Dear colleague,

Take your flat copper cavity, of height h, to be empty and to have perfectly conducting walls. For frequencies below c/(2h), where c is the speed of light, the number of its resonances up to a given frequency is fixed, on average, by three properties of its outline: the area, the perimeter and the corner angles. I derive this here for an arbitrary polygon, confirm it by counting lattice points for four boxes whose spectra can be written down, and then put in the dimensions of a rectangular cavity.

1. Premises and conventions

Take a plane polygon bounded by one closed chain of finitely many straight sides that does not cross or touch itself. Its area is A, its perimeter is P, and its interior angles θᵢ lie between 0 and 2π. Inside it we solve

−∇²ψ = k²ψ,   (1)

with ψ bounded at the corners. One condition holds on all the sides: either ψ = 0 (Dirichlet, the infinite well) or zero normal derivative (Neumann). To treat both together I put

σ = −1 for Dirichlet, σ = +1 for Neumann.

The eigenvalues are kₙ², with kₙ ≥ 0, and the eigenfunctions ψₙ are real and orthonormal. The staircase N(k) is the number of modes with kₙ ≤ k, each counted with its multiplicity. In the Neumann case it includes the constant function, which has k = 0.

I use three standard results, each stated where it is needed: the locality of the heat kernel, the Kontorovich–Lebedev expansion in Bessel functions together with one of its tabulated integrals, and Poisson's summation formula.

2. What the smoothed count means

To smooth the staircase we need a definite average. Let t be a positive parameter with the dimension of an area, and average over k ≥ 0 with the weight 2tk exp(−k²t). This weight has unit integral and spreads over wavenumbers of order 1/√t. A unit step at kₙ has the average exp(−kₙ²t), so the average of the whole staircase is

Z(t) = ∫₀^∞ 2tk exp(−k²t) N(k) dk = Σₙ exp(−kₙ²t).   (2)

The same weight gives the averages

⟨k²⟩ = 1/t,   ⟨k⟩ = √π/(2√t),   ⟨1⟩ = 1.   (3)

I write ≃ between two quantities whose difference falls faster than every power of t as t → 0. The smoothed count N̄(k) is defined as the quadratic polynomial in k whose average satisfies ⟨N̄⟩ ≃ Z(t). The three averages in (3) are different powers of t, so there is at most one such polynomial. Our task is to show that it exists and to find its coefficients, which means finding Z(t) at small t.

3. The heat kernel, the area and a straight wall

Define

H(x, x′; t) = Σₙ ψₙ(x) ψₙ(x′) exp(−kₙ²t),

where x and x′ are points of the polygon. By (1) it obeys the heat equation ∂H/∂t = ∇²H and the boundary condition, and by completeness it starts from δ(x − x′) at t = 0. Since the ψₙ are normalised, Z(t) is the integral of the diagonal value H(x, x; t) over the polygon.

In the unbounded plane the solution is the Gaussian exp(−|x − x′|²/(4t))/(4πt). Its diagonal value is 1/(4πt), and integrating this over the polygon gives a first contribution to Z,

A/(4πt).   (4)

In a half-plane we meet the boundary condition by adding the Gaussian of the mirror image of x′, multiplied by σ. A point at distance y from the wall is at distance 2y from its image, so

H(x, x; t) = [1 + σ exp(−y²/t)]/(4πt).   (5)

The image term, integrated over y from 0 to ∞, contributes

σ/(8√(πt))   (6)

per unit length of wall.

These model regions are connected to the polygon by the locality theorem, Kac's principle of not feeling the boundary. Suppose two regions with straight sides and the same boundary condition coincide within a distance d of a point x. Then, for t < d², their diagonal kernels at x differ by at most (B/t) exp(−γd²/t), where the positive constants B and γ depend on the shapes. Within a small enough fixed distance of any of its points, a polygon coincides with a plane, a half-plane or an infinite wedge. The wedge is the one we have still to solve.

4. The wedge of arbitrary angle

Use polar coordinates r and φ about the vertex, with 0 < φ < θ. For s > 0 introduce the Laplace transform

G = ∫₀^∞ exp(−s²t) H dt.

The heat equation and its initial condition become

(s² − ∇²)G = δ(r − r′) δ(φ − φ′)/r.   (7)

Let F(ν, z) be the modified Bessel function of the second kind, of imaginary order iν and argument z. It is real for real ν and positive z, and it decays at large z. Bessel's equation reads

(r ∂/∂r)² F(ν, sr) = (s²r² − ν²) F(ν, sr).

The Kontorovich–Lebedev completeness relation and the integral we shall need are

(2/π²) ∫₀^∞ ν sinh(πν) F(ν, sr) F(ν, sr′) dν = r δ(r − r′),   (8)

∫₀^∞ z F(ν, z)² dz = πν/(2 sinh(πν)).   (9)

We expand the solution that is bounded at the vertex and decays at infinity as

G = (2/π²) ∫₀^∞ ν sinh(πν) F(ν, sr) F(ν, sr′) g(φ, φ′) dν,   (10)

where g also depends on ν. By Bessel's equation, s² − ∇² acting on the product F(ν, sr) g gives F(ν, sr)(ν²g − ∂²g/∂φ²)/r². Comparison with (8) shows that (10) solves (7) if

ν²g − ∂²g/∂φ² = δ(φ − φ′).

Thus g is built from hyperbolic functions, is continuous at φ = φ′, and has a slope that jumps by −1 there. Let φ₁ be the smaller and φ₂ the larger of the two angles. For Dirichlet sides the solution is

g = sinh(νφ₁) sinh(ν(θ − φ₂))/(ν sinh(θν)).

For Neumann sides both sinh factors in the numerator become cosh. Setting the two angles equal and turning the product into a sum, we get for both cases

g(φ, φ) = [cosh(θν) + σ cosh(ν(θ − 2φ))]/(2ν sinh(θν)).

Its integral across the wedge is

∫₀^θ g(φ, φ) dφ = θ coth(θν)/(2ν) + σ/(2ν²).   (11)

The unbounded plane has the same expansion (10), with a g that is periodic in the angle. For |φ − φ′| ≤ 2π it is

g₀ = cosh(ν(π − |φ − φ′|))/(2ν sinh(πν)),

and its diagonal value is coth(πν)/(2ν). We have already counted the plane's contribution in (4), so we subtract it before bringing the two points together. What remains, integrated over the angle, is

W(r, t) = ∫₀^θ [H(x, x; t) − 1/(4πt)] dφ.

By (10) and (11), its Laplace transform is

(1/π²) ∫₀^∞ sinh(πν) F(ν, sr)² [θ(coth(θν) − coth(πν)) + σ/ν] dν.   (12)

The two terms in the square bracket split W into two parts, W = V + σU. The first, V, is the same for both boundary conditions and vanishes at θ = π. The second, U, does not depend on θ.

We can therefore find U by choosing θ = π. The wedge is then a half-plane, V is zero, and (5) with y = r sin φ gives

U(r, t) = (1/(4πt)) ∫₀^π exp(−r² sin²φ/t) dφ.   (13)

So, whatever the angle of the wedge, σU integrated with r dr out to a radius R equals the image term of a straight wall integrated over a half-disc of radius R. This part will belong to the sides, and V will belong to the corner.

5. The corner term

Integrate V over the whole wedge, that is, with r dr from 0 to ∞. In the first term of (12) the integrand has one sign throughout, so we may do the radial integral first. By (9) it gives πν/(2s² sinh(πν)), and the factors sinh(πν) cancel. The Laplace transform of the integrated V is thus

(θ/(2πs²)) ∫₀^∞ ν [coth(θν) − coth(πν)] dν.   (14)

To evaluate it, expand coth(θν) − 1 = 2 Σⱼ exp(−2jθν), with j = 1, 2, 3, …, and integrate term by term:

∫₀^∞ ν [coth(θν) − 1] dν = 2 Σⱼ 1/(2jθ)² = π²/(12θ²).

Here I used Σⱼ 1/j² = π²/6. The same formula with θ = π gives 1/12. Subtracting, we find that (14) equals C(θ)/s², with

C(θ) = (θ/(2π)) (π²/θ² − 1)/12 = (π² − θ²)/(24πθ).   (15)

A function of t whose transform is C/s² is the constant C. Hence

∫₀^∞ V(r, t) r dr = C(θ)   (16)

at every t. The corner term is positive for θ < π, zero for a straight wall and negative for a re-entrant corner.

The integral (16) is concentrated near the vertex. At radius r the wedge coincides with a plane or a half-plane over a distance proportional to r. By locality, W then consists of the image terms of the two sides, up to a remainder that is bounded by 1/t times a decaying Gaussian in r/√t. Those two image terms are the contributions to σU from the two ends of the range in (13), so V is a remainder of this kind. We may therefore stop the integral (16) at any fixed radius R, if we replace = by ≃.

6. Assembling the polygon

Draw a sector of radius R at each vertex. Choose R so small that the discs of radius 2R about the vertices are disjoint and each meets no side other than its own two. Along each side draw an inner strip of width w. Choose w so small that, outside the sectors, each strip stays a finite distance from the other strips and sides.

By locality we may use the wedge kernel in the sectors, the half-plane kernel (5) in the parts of the strips outside the sectors, and the plane kernel in the rest. Each replacement changes Z by an amount that falls faster than every power of t. There are then three kinds of contribution.

First, the term 1/(4πt) is present at every point and gives (4).

Second, each sector contributes σU, which by (13) is the image term integrated over a half-disc. Cut this half-disc into two quarter-discs and give one to each of the two sides that meet at the vertex. A side of length L now has its strip, from which the two circular ends were removed, and two quarter-discs that fill those ends again. Together they cover the full rectangle of length L and width w, plus pieces with y > w. The image term at y > w carries a factor no larger than exp(−w²/t), so we may drop those pieces and extend the rectangle to infinite y. By (6) the side contributes σL/(8√(πt)), and the lengths of all the sides add up to P.

Third, each sector contributes the integral of V, which is C(θᵢ).

The sum of the three is

Z(t) ≃ A/(4πt) + σP/(8√(πt)) + Σᵢ C(θᵢ).   (17)

Now read (3) backwards: 1/t is the average of k², 1/√t is the average of 2k/√π, and a constant is its own average. The polynomial we were seeking exists, and it is

N̄(k) = Ak²/(4π) + σPk/(4π) + Σᵢ (π² − θᵢ²)/(24πθᵢ).   (18)

This is Weyl's law with its perimeter and corner terms. The perimeter term is negative for Dirichlet walls and positive for Neumann walls, while the corner term is the same for both. The law holds for the polygons of section 1, with one boundary condition on all sides, as a statement about the average (2). If you leave the constant Neumann mode out of your count, subtract 1.

7. Four boxes by lattice counting

For an angle π/p, formula (15) gives C = (p² − 1)/(24p). The angles π/2, π/3, π/4 and π/6 thus contribute 1/16, 1/9, 5/32 and 35/144. The constant in (18) should then be

rectangle: 4 × 1/16 = 1/4,
equilateral triangle: 3 × 1/9 = 1/3,
right isosceles triangle: 1/16 + 2 × 5/32 = 3/8,
half-equilateral triangle: 1/16 + 1/9 + 35/144 = 5/12.

We can obtain these four numbers from the spectra themselves, without the wedge. Poisson's formula, with n and j running over all integers, gives

S(L) = Σₙ exp(−π²n²t/L²) = (L/√(πt)) Σⱼ exp(−j²L²/t) ≃ L/√(πt).

Dirichlet quantum numbers will start at 1 and Neumann quantum numbers at 0. The same sum restricted to those ranges is

E(L) = [S(L) + σ]/2 ≃ L/(2√(πt)) + σ/2.   (19)

The rectangle. With sides a and b, the modes are products of sines (Dirichlet) or of cosines (Neumann), and

k² = π²(m²/a² + n²/b²).   (20)

The sum (2) factorises:

Z = E(a) E(b) ≃ ab/(4πt) + σ(a + b)/(4√(πt)) + 1/4.

Since P = 2(a + b), this is (17) with the constant 1/4.

The right isosceles triangle. Cut a square of side a along a diagonal. Reflection in that diagonal exchanges the modes (m, n) and (n, m). Each pair with m ≠ n gives one odd and one even combination, and each mode with m = n is even. Odd functions vanish on the cut, and even functions have zero normal derivative there. Conversely, every mode of the half extends by reflection to a mode of the whole. If Z₀ is the part of the sum with m = n, the Dirichlet half has the sum (Z − Z₀)/2 and the Neumann half has (Z + Z₀)/2. In one formula,

Z(half) = [Z(whole) + σZ₀]/2.   (21)

For the square, m = n means k² = 2π²n²/a², so Z₀ = E(a/√2). Then

Z ≃ a²/(8πt) + σ(2 + √2)a/(8√(πt)) + 1/8 + 1/4.

The area is a²/2, the perimeter is (2 + √2)a, and the constant is 3/8.

The equilateral triangle. Let the side be a. Repeated reflection in the sides tiles the plane, and we continue a mode across each side with the factor σ. Two reflections in parallel lines make a translation by twice the altitude, √3 a. The continued mode is therefore periodic on a triangular lattice of this spacing, whose cell has six times the area A of the triangle. It is a sum of plane waves from the reciprocal lattice, which is triangular with spacing 4π/(3a). Thus

k² = (16π²/(9a²)) (m² + mn + n²),   (22)

with integers m and n. The sum T of exp(−k²t) over this whole lattice follows from Poisson's formula in two dimensions: T/6 ≃ A/(4πt).

The three mirror lines through a vertex generate six symmetry operations, and a mode must be even (Neumann) or odd (Dirichlet) in each mirror. In the reciprocal lattice these lines are rows of points with spacing 4π/(3a), so each row has the sum S = S(3a/4). The points off the mirrors fall into sets of six, and each set yields one odd and one even function. Removing the three rows and their common origin leaves the Dirichlet sum

Z = [T − 3(S − 1) − 1]/6 = (T − 3S + 2)/6.

The points on the mirrors, apart from the origin, fall into sets of three. Each such set yields one even function and no odd one, and so does the origin. The Neumann sum is therefore larger by (S − 1) + 1 = S. The modes are labelled by m, n ≥ 1 for Dirichlet and by m, n ≥ 0 for Neumann, and

Z = (T + 3σS + 2)/6 ≃ A/(4πt) + 3σa/(8√(πt)) + 1/3.

The perimeter is 3a and the constant is 1/3.

The half-equilateral triangle. Cut the equilateral triangle along the altitude through the chosen vertex. This line bisects the angle between two mirrors, so reflection in it exchanges (m, n) and (n, m), and (21) applies again. By (22), m = n means k² = 16π²n²/(3a²), so Z₀ = E(√3 a/4). With A now the area of the half,

Z ≃ A/(4πt) + σ(3 + √3)a/(16√(πt)) + 1/6 + 1/4.

The perimeter is (3 + √3)a/2 and the constant is 5/12. All four lattice counts agree with (17), and hence with (18), for both boundary conditions.

8. Your rectangular copper cavity

Take inner dimensions a = 420 mm and b = 260 mm and a height h = 8 mm, all at 293 K. I assume an empty cavity with perfectly conducting walls, so the numbers that follow belong to this model.

Between the lid and the base, the horizontal electric field varies with height z as sin(lπz/h) and the vertical field as cos(lπz/h), with l = 0, 1, 2, …. Modes with l ≥ 1 have frequencies of at least c/(2h) = 18.7 GHz, where c is the speed of light. Below that frequency l = 0, and the electric field is vertical and independent of z. It obeys (1) with k = 2πf/c at frequency f. It is tangential to the side walls and vanishes there, so σ = −1.

The area is A = 0.1092 m² and the perimeter is P = 1.36 m. At f = 6 GHz the wavenumber is k = 125.8 m⁻¹, and (18) gives

N̄ = 137.4 − 13.6 + 1/4 = 124.1.

For the staircase itself, (20) shows that at each m from 1 up to ka/π the number of allowed n is the integer part of b√(k²/π² − m²/a²). Adding these gives N = 124 modes. The area term alone is too large by 13.4 modes, whereas the full formula is within one mode of the count at this frequency.

The frequency f runs in the figure over the lower part of the spectrum, where the single steps can be seen, with the sides held at a = 420 mm and b = 260 mm. The staircase N crosses the smoothed count (18) again and again. The area term alone lies above both, and its excess over N̄ grows linearly with f because of the perimeter term.

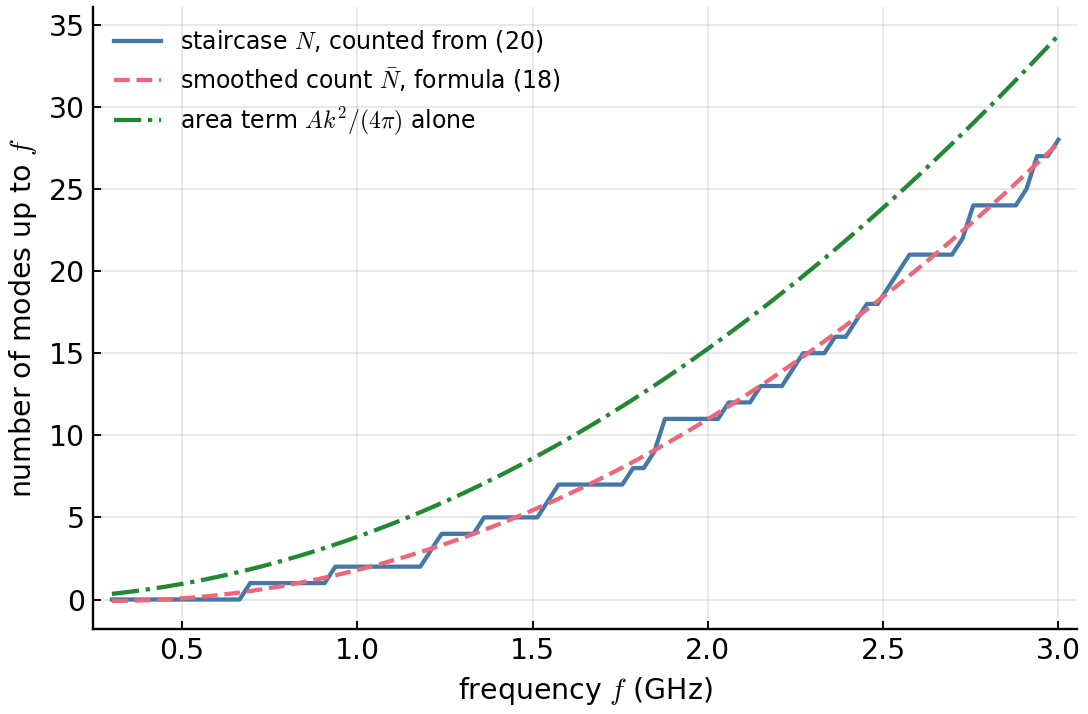

The staircase moves in whole steps, so to isolate the constant 1/4 you should form the average (2) from your list of resonance frequencies fₙ. Choose f₀ = 1.5 GHz, and put k₀ = 2πf₀/c and t = 1/k₀². Then (17) predicts

Σₙ exp(−fₙ²/f₀²) − Ak₀²/(4π) + Pk₀/(8√π) ≃ 1/4.   (23)

Using the 124 modes below 6 GHz, with frequencies from (20), the left side is

5.82317 − 8.58843 + 3.01526 = 0.25000.

The dimensions in (23) must be those at the temperature of your measurement. The compiled linear expansion coefficient of copper at 293 K is 16.5 ppm/K (Kaye and Laby Online, NPL). Let the cavity warm by ΔT = 10 K and expand uniformly, with this coefficient taken as constant. Every length is multiplied by 1 + ε, where ε = 1.65 × 10⁻⁴ is the coefficient times ΔT. By (20) every frequency is divided by 1 + ε, so a resonance at 6 GHz moves down by 0.99 MHz. If you combine the warm frequencies with the cold A and P, the left side of (23) reads 0.2523. With the warm A and P it returns to 0.2500, the contribution of the four right angles, which the expansion leaves unchanged.

With best regards